Dear colleague,

In the model below, the surface conductance of a p-type semiconductor is smallest at a band bending that, in units of the thermal voltage $k_BT/q$, is set by two ratios: doping to intrinsic density, and electron to hole mobility.

**Premises.** The semiconductor is thick, uniformly doped, fully ionised, non-degenerate and in equilibrium, with constant mobilities. The potential $\psi$ is zero in the neutral bulk and positive where the bands bend down; $\psi_s$ is its surface value. With $\phi_t=k_BT/q$ and $u=\psi/\phi_t$, $n=n_0e^{u}$ and $p=p_0e^{-u}$. Let $p_0/n_0=e^{2u_F}$, $\phi_F=\phi_tu_F$ and $b=\mu_n/\mu_p$.

**Minimum.** Let $x$ point into the semiconductor and $E=-d\psi/dx$. Integrating Poisson's equation once gives

$$E^2=\frac{2q\phi_t}{\varepsilon}\left[p_0(e^{-u}+u-1)+n_0(e^{u}-u-1)\right],$$

where $E$ has the sign of $u$. The excess sheet densities $\Delta N$ and $\Delta P$ are integrals of $n-n_0$ and $p-p_0$ over $dx=-d\psi/E$. Hence $\Delta G=q(\mu_n\Delta N+\mu_p\Delta P)$ obeys

$$\frac{d\Delta G}{d\psi_s}=\frac{q(e^{u_s}-1)}{E(\psi_s)}\left(\mu_nn_0-\mu_pp_0e^{-u_s}\right).$$

The prefactor is positive, also in the limit $u_s\to0$, because $E$ is linear in $u$ there. The bracket increases with $u_s$ and changes sign once, so the single minimum lies at

$$\psi_s^*=\phi_t\ln\frac{\mu_pp_0}{\mu_nn_0}=2\phi_F-\phi_t\ln b .$$

There $\mu_nn_s=\mu_pp_0$ and $\mu_pp_s=\mu_nn_0$: the surface conductivity equals the bulk value.

**Dimensional analysis.** The magnitude of $E$ has dropped out, and $\varepsilon$ with it. What remains is $\phi_t$, $N_A$, $n_i$ and the mobilities, so $\psi_s^*/\phi_t$ depends on $a=N_A/n_i$ and $b$. Neutrality, $p_0-n_0=N_A$, with $p_0n_0=n_i^2$ gives

$$\frac{\psi_s^*}{\phi_t}=2\,\mathrm{asinh}\frac a2-\ln b .$$

At fixed $a$ and $b$, $\psi_s^*$ is proportional to $T$.

**Regimes.**

- $a\ll2$: $\psi_s^*/\phi_t\simeq a-a^3/24-\ln b$.
- $a\gg2$: $\psi_s^*/\phi_t\simeq2\ln a+2/a^2-\ln b$.
- $b=1+\delta$, $|\delta|\ll1$: $\psi_s^*/\phi_t\simeq2u_F-\delta+\delta^2/2$.
- $|\ln b|\gg2u_F$, for very small or very large $b$: $-\ln b$ leads and $2u_F$ is the correction.

**Crossovers.** For $b>1$, the minimum sits at flat band when $b=p_0/n_0$, or $a_1=\sqrt b-1/\sqrt b$. It reaches $\phi_F$, where the surface is intrinsic, when $b=p_0/n_i$, or $a_2=b-1/b$. Thus it lies in accumulation for $a<a_1$, in depletion for $a_1<a<a_2$, and in inversion for $a>a_2$.

**Numbers.** For a model p-InSb layer at 200 K I assume $b=$ 100 and $n_i=$ 10¹⁵ cm⁻³. Then $\phi_t=$ 17.2 mV, and the crossovers lie at $N_A=$ 9.90 × 10¹⁵ and 1.00 × 10¹⁷ cm⁻³. Two assumed dopings bracket the first:

| $N_A$ (cm⁻³) | $2\phi_F$ (mV) | $\psi_s^*$ (mV) | surface |
|---|---|---|---|
| 5 × 10¹⁴ | 8.53 | −70.8 | accumulation |
| 5 × 10¹⁶ | 135 | 55.5 | depletion |

The correction $-\phi_ta^3/24$ is −0.0898 mV in the first row; $2\phi_t/a^2$ is 0.0138 mV in the second. In this model, raising the doping from the first value to the second moves the conductance minimum from negative to positive band bending.

The crossovers of the minimum appear when $\psi_s^*$ and $\phi_F$ are plotted against $N_A$, with $T=$ 200 K, $b=$ 100 and $n_i=$ 10¹⁵ cm⁻³ held fixed. The curve of $\psi_s^*$ passes through flat band at $a_1$, where accumulation gives way to depletion, and meets $\phi_F$ at $a_2$, where inversion begins.

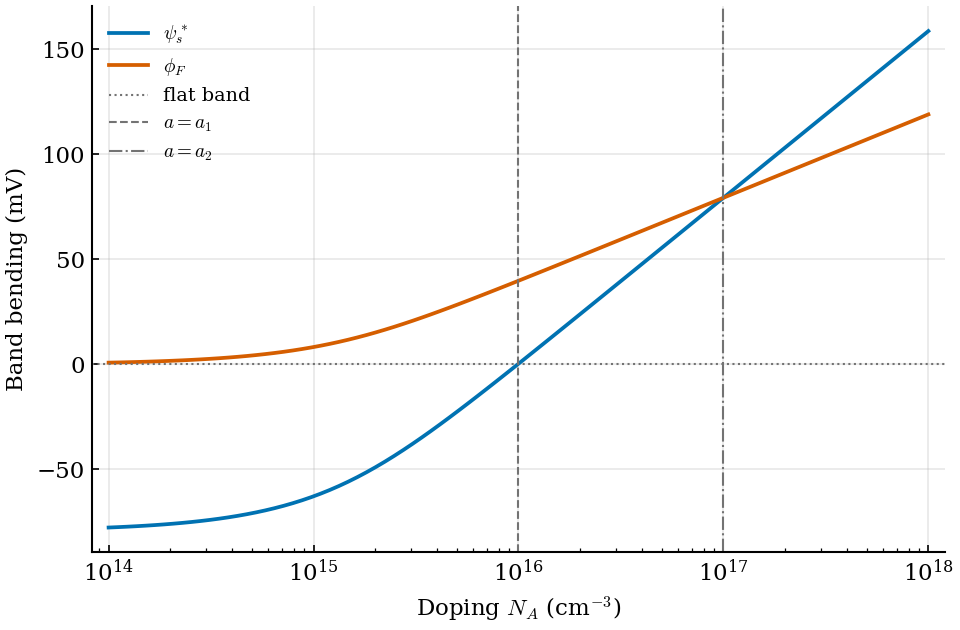

